# Trap-limited lateral activation time of buried p-GaN

## 1. Premises and conventions

A Mg-doped GaN layer lies between two layers that hydrogen cannot cross. It forms a long stripe with side walls at $x=0$ and $x=w$. Hydrogen leaves through these walls, and its removal frees the acceptors that it had passivated. The derivation gives the time this takes when little hydrogen is present compared with magnesium.

All densities are per volume, and $q_e>0$ is the elementary charge:

- $N_A$: total density of Mg acceptors, uniform and immobile
- $h$: density of mobile interstitial hydrogen, present as H$^+$
- $m$: density of neutral, immobile Mg–H complexes
- $c=h+m$: total density of hydrogen
- $p$: density of holes

The premises are:

1. Each acceptor binds at most one hydrogen, and every acceptor without hydrogen is ionised. The density of free traps is therefore $N_A-m$.
2. Trapping and release follow mass action, with trapping coefficient $k_t$ and dissociation constant $K_d$. The net trapping rate per volume is
$$R=k_t\left[h\,(N_A-m)-K_d\,m\right].\tag{1}$$
3. The layer is locally neutral. Other dopants and electrons are left out of the charge balance.
4. Holes and H$^+$ obey Boltzmann statistics. The holes keep a uniform electrochemical potential, and H$^+$ has a constant diffusivity $D$ and obeys the Einstein relation.
5. The side walls are perfect sinks, so $h=0$ at $x=0$ and $x=w$. No hydrogen passes through the top or bottom of the layer.
6. Hydrogen is dilute, $c\ll N_A$.
7. Trapping and release are fast compared with diffusion across the stripe. Section 4 turns this premise into an inequality.

## 2. Local equilibrium between mobile and bound hydrogen

Fast exchange sets the bracket in (1) to zero:
$$h\,(N_A-m)=K_d\,m .$$
Collecting the terms in $m$ gives
$$m=\frac{N_A h}{K_d+h},\qquad c=h+\frac{N_A h}{K_d+h}.\tag{2}$$
Differentiation of the second relation yields
$$\frac{dc}{dh}=1+\frac{N_AK_d}{(K_d+h)^2}.\tag{3}$$
This derivative is positive, so $c$ determines $h$ uniquely.

Define $r=N_A/K_d$. For small $h$, expansion of (2) gives
$$c=(1+r)h-\frac{r}{K_d}h^2+O(h^3).\tag{4}$$
At leading order the mobile fraction is therefore $h/c=1/(1+r)$.

## 3. Flux and effective diffusivity

### The internal field

Mobile hydrogen is charged, so its drift has to be examined before Fick's law can be used. Neutrality requires the positive charge of holes and H$^+$ to balance the ionised acceptors:
$$p+h=N_A-m\quad\Longrightarrow\quad p=N_A-c.\tag{5}$$
Let $\phi$ be the electrostatic potential and $\mathcal E=-\partial_x\phi$ the field. A uniform hole electrochemical potential means $k_BT\ln p+q_e\phi=\text{constant}$. Its derivative gives
$$\frac{q_e\mathcal E}{k_BT}=\frac{1}{p}\frac{\partial p}{\partial x}=-\frac{1}{N_A-c}\frac{\partial c}{\partial x}.\tag{6}$$

The hydrogen flux is the sum of diffusion and drift. With the Einstein relation and (6),
$$J=-D\frac{\partial h}{\partial x}+\frac{q_eD}{k_BT}h\mathcal E
=-D\left[\frac{\partial h}{\partial x}+\frac{h}{N_A-c}\frac{\partial c}{\partial x}\right].\tag{7}$$

Complexes do not move. Trapping converts one form of hydrogen into the other, so it cancels from the balance of the total:
$$\frac{\partial h}{\partial t}=-\frac{\partial J}{\partial x}-R,\qquad
\frac{\partial m}{\partial t}=R,\qquad
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}.\tag{8}$$

In local equilibrium, $\partial_xh=(dh/dc)\,\partial_xc$. Equation (7) then becomes $J=-\mathcal D(c)\,\partial_xc$, where
$$\mathcal D(c)=D\left[\frac{dh}{dc}+\frac{h}{N_A-c}\right].\tag{9}$$

### The dilute limit

From (4), to first order in the hydrogen density,
$$\frac{dh}{dc}=\frac{1}{1+r}\left[1+\frac{2rh}{K_d(1+r)}\right].$$
In the correction term, $h$ may be replaced by $c/(1+r)$. Since $1/K_d=r/N_A$,
$$\frac{dh}{dc}=\frac{1}{1+r}\left[1+\frac{2r^2}{(1+r)^2}\frac{c}{N_A}\right].$$
To the same order, the drift term in (9) is
$$\frac{h}{N_A-c}=\frac{1}{1+r}\frac{c}{N_A}.$$
The sum is
$$\mathcal D(c)=\frac{D}{1+r}\left\{1+\left[1+\frac{2r^2}{(1+r)^2}\right]\frac{c}{N_A}+O\!\left(\frac{c^2}{N_A^2}\right)\right\}.\tag{10}$$

The square bracket lies between 1 and 3. Both trap filling and drift thus enter at relative order $c/N_A$, and both vanish in the dilute limit. What remains is
$$\boxed{D_{\mathrm{eff}}=\frac{D}{1+N_A/K_d}},\qquad
\frac{\partial c}{\partial t}=D_{\mathrm{eff}}\frac{\partial^2c}{\partial x^2}.\tag{11}$$

## 4. Condition for fast exchange

The assumption of local equilibrium can be checked by keeping the trapping rate finite. For dilute hydrogen, the products $hm$ in (1) and $h\,\partial_xc$ in (7) are of second order. The linearised equations are
$$\frac{\partial h}{\partial t}=D\frac{\partial^2h}{\partial x^2}-k_tN_Ah+k_tK_dm,\qquad
\frac{\partial m}{\partial t}=k_tN_Ah-k_tK_dm.\tag{12}$$

Insert $h=a\sin(qx)e^{-st}$ and $m=b\sin(qx)e^{-st}$, with $q=n\pi/w$ and $n$ a positive integer. This gives
$$\begin{pmatrix}Dq^2+k_tN_A&-k_tK_d\\-k_tN_A&k_tK_d\end{pmatrix}
\begin{pmatrix}a\\b\end{pmatrix}=s\begin{pmatrix}a\\b\end{pmatrix}.$$
A nonzero solution requires
$$s^2-As+B=0,\qquad A=Dq^2+k_t(N_A+K_d),\qquad B=Dq^2k_tK_d.\tag{13}$$
Since $A>Dq^2+k_tK_d\ge2\sqrt B$, both roots are real and positive. The smaller one is
$$s_-=\frac{2B}{A+\sqrt{A^2-4B}}.\tag{14}$$

As $k_t\to\infty$, the ratio $B/A^2$ tends to zero and $s_-$ tends to
$$s_0=\frac{Dq^2K_d}{N_A+K_d}=D_{\mathrm{eff}}q^2.$$
This agrees with (11). For the first correction, write (13) as $s_-=B/(A-s_-)$ and put $s_0$ in the denominator. Because $Dq^2-s_0=Dq^2N_A/(N_A+K_d)$,
$$s_-=s_0\left[1-\varepsilon+O(k_t^{-2})\right],\qquad
\varepsilon=\frac{Dq^2N_A}{k_t(N_A+K_d)^2}.\tag{15}$$
Premise 7 therefore means
$$Dq^2\ll k_t(N_A+K_d).$$
Under this condition $A\simeq k_t(N_A+K_d)$ and $B\ll A^2$, so (14) gives $s_-\simeq s_0$, and $\varepsilon\ll1$ follows. A finite trapping rate slows the decay at first order.

## 5. Slowest decay mode of the stripe

At leading order $c=(1+r)h$, so the sink condition becomes $c(0,t)=c(w,t)=0$. For a separated solution $c=X(x)e^{-st}$, equation (11) gives
$$D_{\mathrm{eff}}X''=-sX,\qquad X(0)=X(w)=0.$$
Multiplying by $X$ and integrating by parts gives
$$s=D_{\mathrm{eff}}\frac{\int_0^w(X')^2dx}{\int_0^wX^2dx}>0.$$
The value zero is excluded, because a constant $X$ that meets the wall conditions vanishes everywhere.

The solution that vanishes at $x=0$ is $X=\sin(qx)$ with $q=\sqrt{s/D_{\mathrm{eff}}}$. The condition at $x=w$ requires $q=n\pi/w$. The decay rates are thus
$$s_n=\frac{n^2\pi^2D_{\mathrm{eff}}}{w^2},\qquad n=1,2,3,\ldots$$
The smallest rate belongs to $n=1$, and its inverse is the slowest time constant:
$$\boxed{\tau=\frac{w^2}{\pi^2D_{\mathrm{eff}}}
=\frac{w^2}{\pi^2D}\left(1+\frac{N_A}{K_d}\right)}.\tag{16}$$

Variations through the layer thickness $d$ do not change this result. The no-flux condition at top and bottom gives factors $\cos(j\pi z/d)$ with $j=0,1,2,\ldots$, which add $j^2\pi^2D_{\mathrm{eff}}/d^2$ to the rate. The slowest mode has $j=0$.

For a square mesa of side $w$ with all four walls open, the slowest mode is $\sin(\pi x/w)\sin(\pi y/w)$. Its two second derivatives contribute equally, so its time constant is $\tau/2$.

## 6. From time constant to activation time

Let the stripe start with a uniform, dilute hydrogen density $c_0$ in local equilibrium. Its sine coefficients are
$$\frac{2}{w}\int_0^wc_0\sin\frac{n\pi x}{w}\,dx=\frac{2c_0}{n\pi}\left[1-(-1)^n\right].$$
They equal $4c_0/(n\pi)$ for odd $n$ and vanish for even $n$. The average of $\sin(n\pi x/w)$ over the stripe is $2/(n\pi)$ for odd $n$. The mean hydrogen density $\bar c$ therefore obeys
$$\frac{\bar c(t)}{c_0}=\frac{8}{\pi^2}\sum_{n=1,3,5,\ldots}\frac{e^{-n^2t/\tau}}{n^2}.\tag{17}$$

Define the activation time $t_f$ by $\bar c(t_f)=fc_0$, with $0<f<8/\pi^2$. Keeping the first term of (17) gives
$$t_f\simeq t_1=\tau\ln\frac{8}{\pi^2f}.\tag{18}$$

The error of this step can be bounded. At $t=0$ the sum in (17) equals 1, so the weights of all terms beyond the first add up to $1-8/\pi^2$. Each of these terms decays at least as fast as $e^{-9t/\tau}$. Relative to the first term, their sum $\delta(t)$ satisfies
$$0<\delta(t)\le\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau}.$$
The definition of $t_f$ gives $t_f=t_1+\tau\ln[1+\delta(t_f)]$. Since $t_f>t_1$ and $\ln(1+\delta)\le\delta$,
$$0<\frac{t_f-t_1}{\tau}\le\left(\frac{\pi^2}{8}-1\right)e^{-8t_1/\tau}.\tag{19}$$

By (5), the mean hole density is $\bar p=N_A-\bar c$. The time $t_f$ is thus also the time at which the deficit of holes relative to $N_A$ has fallen to the fraction $f$ of its initial value.

## 7. Temperature dependence

Take the model laws
$$D=D_0e^{-E_m/k_BT},\qquad K_d=N_se^{-E_b/k_BT},\tag{20}$$
with constant $D_0$, $N_s$, migration energy $E_m$ and binding energy $E_b$. Equation (16) can be written as
$$\ln\tau=\ln\frac{w^2}{\pi^2}-\ln D-\ln K_d+\ln(K_d+N_A).$$
With $\beta=1/k_BT$, the derivatives are $d\ln D/d\beta=-E_m$ and $dK_d/d\beta=-E_bK_d$. Hence
$$E_{\mathrm{app}}\equiv\frac{d\ln\tau}{d\beta}
=E_m+E_b-\frac{E_bK_d}{N_A+K_d}
=E_m+E_b\frac{N_A}{N_A+K_d}.\tag{21}$$
The apparent activation energy tends to $E_m$ for $N_A\ll K_d$ and to $E_m+E_b$ for $N_A\gg K_d$.

## 8. Illustration: a tunnel-junction LED mesa

Consider a long stripe mesa of width $w$ = 100 µm, annealed at 1050 K. Its p-GaN layer lies beneath a tunnel junction and is open at the two long side walls. The material parameters are those of a model:

| Assumed parameter | Value |
|---|---|
| Acceptor density $N_A$ | 2 × 10¹⁹ cm$^{-3}$ |
| Diffusivity prefactor $D_0$ | 10⁻³ cm$^2$ s$^{-1}$ |
| Migration energy $E_m$ | 0.7 eV |
| Density prefactor $N_s$ | 10²² cm$^{-3}$ |
| Binding energy $E_b$ | 0.8 eV |
| Initial hydrogen ratio $c_0/N_A$ | 0.01 |
| Capture radius $R_c$ in $k_t=4\pi R_cD$ | 1 nm |

**Diffusivity.** The laws (20) give $D$ = 4.37 × 10⁻⁷ cm$^2$ s$^{-1}$ and $K_d$ = 1.45 × 10¹⁸ cm$^{-3}$. The trapping factor is $1+N_A/K_d$ = 14.8. By (11), $D_{\mathrm{eff}}$ = 2.94 × 10⁻⁸ cm$^2$ s$^{-1}$.

**Time constant.** Equation (16) yields
$$\tau=\frac{w^2}{\pi^2D_{\mathrm{eff}}},$$
which evaluates to **344 s**, or 5.74 min. Without traps, the same stripe would have a time constant of 23.2 s.

$N_A$ is varied in the plot of the time constant (16), with the width fixed at 100 µm, the temperature at 1050 K and the other material parameters as in the table. Well below $N_A=K_d$ the full result approaches the trap-free value, and well above it $\tau$ grows in proportion to $N_A$. Where the two limits cross, at $N_A=K_d$, the full result is twice either of them.

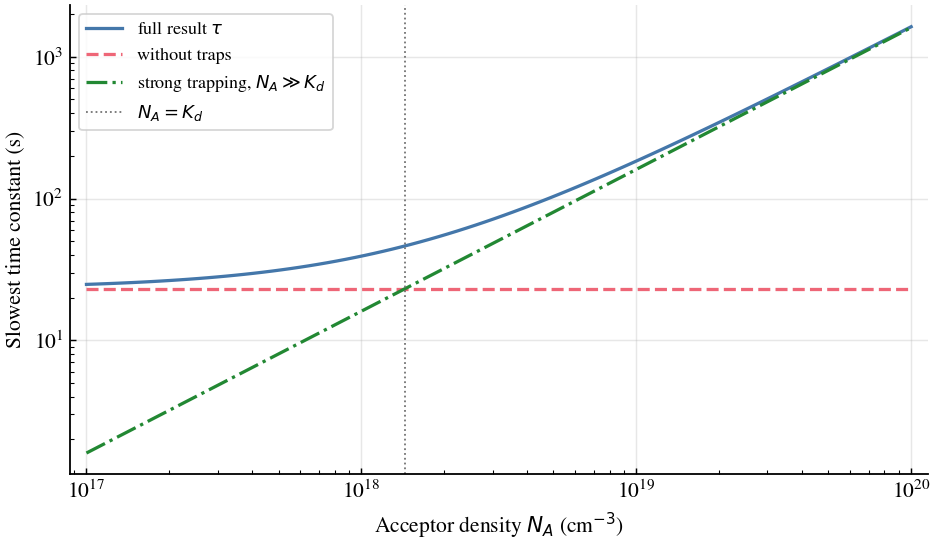

**Activation time.** For the mean hydrogen density to fall to $f$ = 0.1 of its initial value, (18) gives $t_f$ = 720 s, or 12.0 min. The bound (19) on the neglected part of $t_f/\tau$ is 1.3 × 10⁻⁸.

**Check of the premises.** At the initial hydrogen density, the first-order term in (10) raises the diffusivity by 2.7 percent. For the slowest mode, the ratio $Dq^2/[k_t(N_A+K_d)]$ is 3.7 × 10⁻⁹, so exchange with the traps is fast in this model.

**Temperature sensitivity.** By (21), the apparent activation energy at the annealing temperature is 1.45 eV.

For these assumed parameters, the slowest lateral time constant of the stripe mesa is therefore 5.74 min.